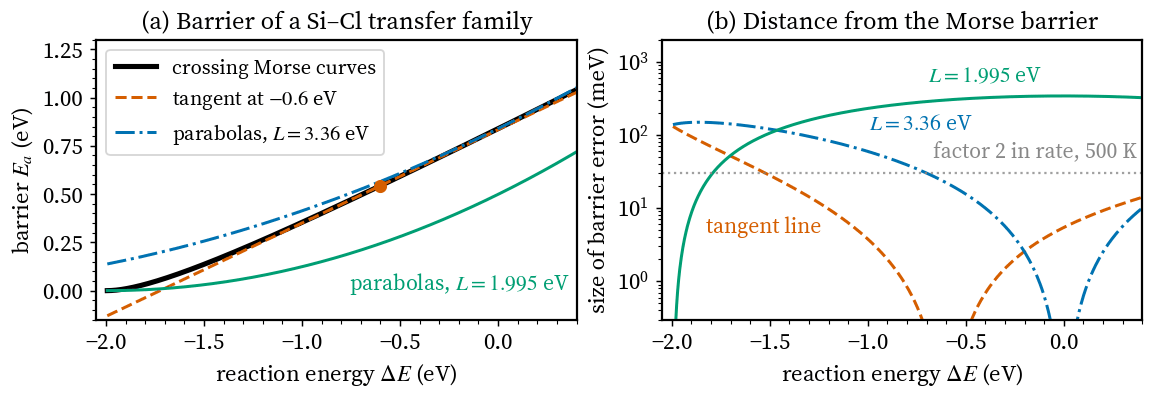

**Claim:** "Once fitted to a known barrier, the crossing-parabola formula extrapolates better than a straight line, because it includes curvature."

**Where it fails:** in panel (b), follow the blue and orange curves 1.0 eV to the left of the point where each is matched in height and slope. The reference is the barrier from two crossing Morse curves, a model of chlorine transfer to silicon with rough parameters and no electronic coupling. The fitted parabolas, matched at $\Delta E=0$, miss it by about 60 meV at $-1.0$ eV. The tangent, matched at $-0.6$ eV, misses by only about 38 meV at $-1.6$ eV. At 500 K, where $k_BT=43$ meV, the rates are wrong by factors of about 4 and 2.4, for equal prefactors.

The parabolas do include curvature, but far too much. Their barrier is $E_a=(L+\Delta E)^2/4L$, so its slope changes by $1/2L\approx0.15$ per eV when $L=3.36$ eV. The Morse slope changes by only 0.023 per eV near $\Delta E=0$, because the stretched bonds cross close to their inflection points, where they have almost no curvature. Zero is a better estimate of 0.023 than 0.15 is.

The line doesn't win everywhere, however. Follow the lowest curve in panel (b) from left to right: it changes colour twice, giving each approximation its own territory.

- **Green, strongly exothermic steps.** Here $L$ is the energy of the product curve at the reactant geometry, measured from its own minimum. The barrier therefore vanishes at the right reaction energy, $\Delta E=-L$, whereas the tangent goes negative.
- **Orange, the broad middle.** The line has the correct height and slope at its reference point, and the Morse barrier bends little around it.
- **Blue, around thermoneutral and up to the right edge.** Here $L$ is four times the barrier at $\Delta E=0$. That fixes the height, and symmetry supplies the correct slope of 1/2.

The two values of $L$ would coincide if the bonds were equal parabolas. For Morse bonds, one parabola can't match both the end of the barrier and its thermoneutral height.